## Reading a wetting layer backwards

**Lecturer:** InAs is deposited on GaAs(001) and on two relaxed In$_y$Ga$_{1-y}$As(001) buffers until large, coherent islands coexist with a wetting layer. The readings below are made up for this exercise. Thickness $h$ means InAs volume per area and is treated as continuous.

| Substrate | $y$ | $h$ (nm) |
|---|---|---|
| 1 | 0 | 0.45 |
| 2 | 0.5 | 0.73 |
| 3 | 0.25 | 0.57 |

Each thickness has an independent standard error $\sigma=$ 0.01 nm. A calculation, also made up, says that an island on GaAs relaxes $b_1=$ 0.95 eV/nm³, with standard error $\sigma_b=$ 0.05 eV/nm³, independent of the thickness errors. The compositions are taken as error-free.

The model gives the wetting layer an excess energy $A e^{-h/d}$ per area, with the same $A$ and $d$ on all three substrates. Find $d$ and $A$.

**Student:** I'd let the layer grow until its excess energy equals what the same material would gain in islands, $Ae^{-h/d}=bh$.

**Lecturer:** That compares totals. Equilibrium asks what happens when a little material moves. Let $H$ be the deposited volume per area and $w$ the strain energy per volume of the flat film. Islands then cost $w-b$ per volume. Apart from a constant, the energy per area is

$$F(h)=Ae^{-h/d}+wh+(w-b)(H-h).$$

**Student:** You've left out the island surfaces and the area the islands cover.

**Lecturer:** Take islands of fixed shape and size $\ell$. Their surface energy scales as $\ell^2$ and their volume as $\ell^3$, so the surface energy per volume scales as $1/\ell$. At fixed total island volume, the covered area scales as $1/\ell$ too. Both vanish in the large-island limit, which is our premise. Now differentiate:

$$F'(h)=b-\frac{A}{d}e^{-h/d},\qquad F''(h)=\frac{A}{d^2}e^{-h/d}>0.$$

The flat-film strain energy $w$ has cancelled. Setting $F'=0$ gives the minimum,

$$h=d\ln\frac{A}{b\,d},$$

provided $A>bd$ and $H>h$. The first condition makes $h$ positive, and the second leaves material for islands.

**Student:** That's one equation with two unknowns. What do the buffers add?

**Lecturer:** They change $b$. Define the misfit as $f=(a_{\rm InAs}-a_s)/a_{\rm InAs}$, where $a_s$ is the substrate lattice parameter. We take $a_s$ to be linear in $y$, so $f=(1-y)f_1$, with $f_1$ the misfit on GaAs. In linear elasticity, at fixed island shape, every strain scales with $f$ and every elastic energy density with $f^2$. If the buffers also share the elastic constants of GaAs, then $b=(1-y)^2b_1$.

Substrate 2 has half the misfit of substrate 1, so $b_2=b_1/4$. Subtracting the two equilibrium conditions eliminates $A$:

$$h_2-h_1=d\ln\frac{b_1}{b_2}=Ld,\qquad L=2\ln2.$$

**Student:** So halving the misfit adds a fixed length, whatever $A$ is. Then $d=(h_2-h_1)/L=$ 0.202 nm.

**Lecturer:** Yes. Put it back into the condition for substrate 1:

$$A=b_1d\,e^{h_1/d}.$$

This gives $A=$ 1.78 eV/nm².

### Does the third reading prove the square?

**Student:** We haven't used substrate 3. If it fits, it confirms that $b$ goes as misfit squared.

**Lecturer:** Try a general power, $b\propto f^n$. Then $h=h_1+nd\ln(f_1/f)$, and the predicted third thickness is

$$h_3^{\rm pred}=h_1+t(h_2-h_1),\qquad t=\frac{\ln(f_1/f_3)}{\ln(f_1/f_2)}=\frac{\ln(4/3)}{\ln2}.$$

**Student:** The power $n$ has dropped out.

**Lecturer:** So the reading tests whether $h$ is linear in $\ln f$, and leaves $n$ undetermined. The prediction is 0.566 nm. The residual $h_3-h_3^{\rm pred}$ is 0.004 nm, and its standard error is

$$\sigma\sqrt{1+(1-t)^2+t^2}=\text{0.012 nm}.$$

The residual is smaller than its standard error, so this reading gives no reason to reject the logarithm. The square remains a premise from elasticity. With another power, the same data would give $d=(h_2-h_1)/(n\ln2)$.

The third reading lies almost on the straight line through the other two. The line is the equilibrium thickness $h$ against the relative misfit $f/f_1$ on a logarithmic axis, with $b=b_1(f/f_1)^2$ and with $b_1=$ 0.95 eV/nm³, $d=$ 0.202 nm and $A=$ 1.78 eV/nm² held fixed.

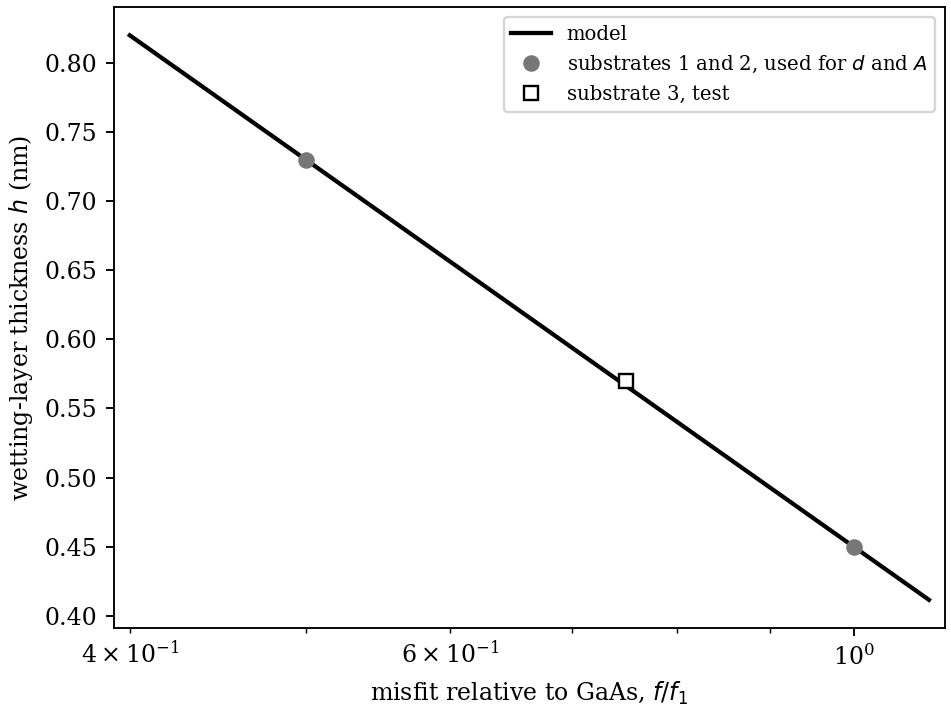

### How the errors carry through

**Student:** For $d$, I subtract two independent readings, so

$$\sigma_d=\frac{\sqrt2\,\sigma}{L}.$$

That's 0.010 nm. The error in $b_1$ doesn't enter, because $d$ needs the ratio $b_1/b_2$ alone. For $A$, I'd combine the errors of $b_1$, $d$ and $h_1$ in quadrature.

**Lecturer:** The errors of $d$ and $h_1$ aren't independent. A high reading of $h_1$ lowers $d$, and their covariance is $-\sigma^2/L$. Go back to the raw readings instead. With $u=h_1/d$,

$$\ln A=\ln b_1+\ln d+\frac{h_1}{d},$$

where each logarithm is taken of the quantity's numerical value in fixed units. Since $\partial d/\partial h_1=-1/L$ and $\partial d/\partial h_2=1/L$,

$$\frac{\partial\ln A}{\partial h_1}=\frac{L+u-1}{Ld},\qquad
\frac{\partial\ln A}{\partial h_2}=-\frac{u-1}{Ld}.$$

To first order in the errors, this gives

$$\left(\frac{\sigma_A}{A}\right)^2=\left(\frac{\sigma_b}{b_1}\right)^2+\left(\frac{\sigma}{Ld}\right)^2\left[(L+u-1)^2+(u-1)^2\right].$$

**Student:** How much did my shortcut miss?

**Lecturer:** Expand the bracket: $L^2+2L(u-1)+2(u-1)^2$. Your version lacks the middle term. Here $u=$ 2.23, so that term is positive and your error bar is too small. You'd quote 9.52 percent for $A$; the correlated calculation gives 11.6 percent.

**Student:** Would a better calculation of $b_1$ fix most of that?

**Lecturer:** Compare the two parts. The thickness readings contribute 10.3 percent and $b_1$ contributes 5.26 percent, combined in quadrature. The thickness part is the larger one, so removing the error in $b_1$ entirely would still leave it.

**Student:** Then my answer is:

- $d=$ 0.202 ± 0.010 nm
- $A=$ 1.78 ± 0.21 eV/nm²

**Lecturer:** Those are the parameters of the model, with one standard error each. Their errors are correlated as well, so a prediction that uses both $A$ and $d$ can't treat them as independent; propagating from $h_1$, $h_2$ and $b_1$ takes care of that. For the wetting layer on substrate 2, for example, inserting $A$ and $d$ returns

$$d\ln\frac{4A}{b_1d}=h_1+Ld=h_2,$$

and its standard error is $\sigma$, the error of that single reading.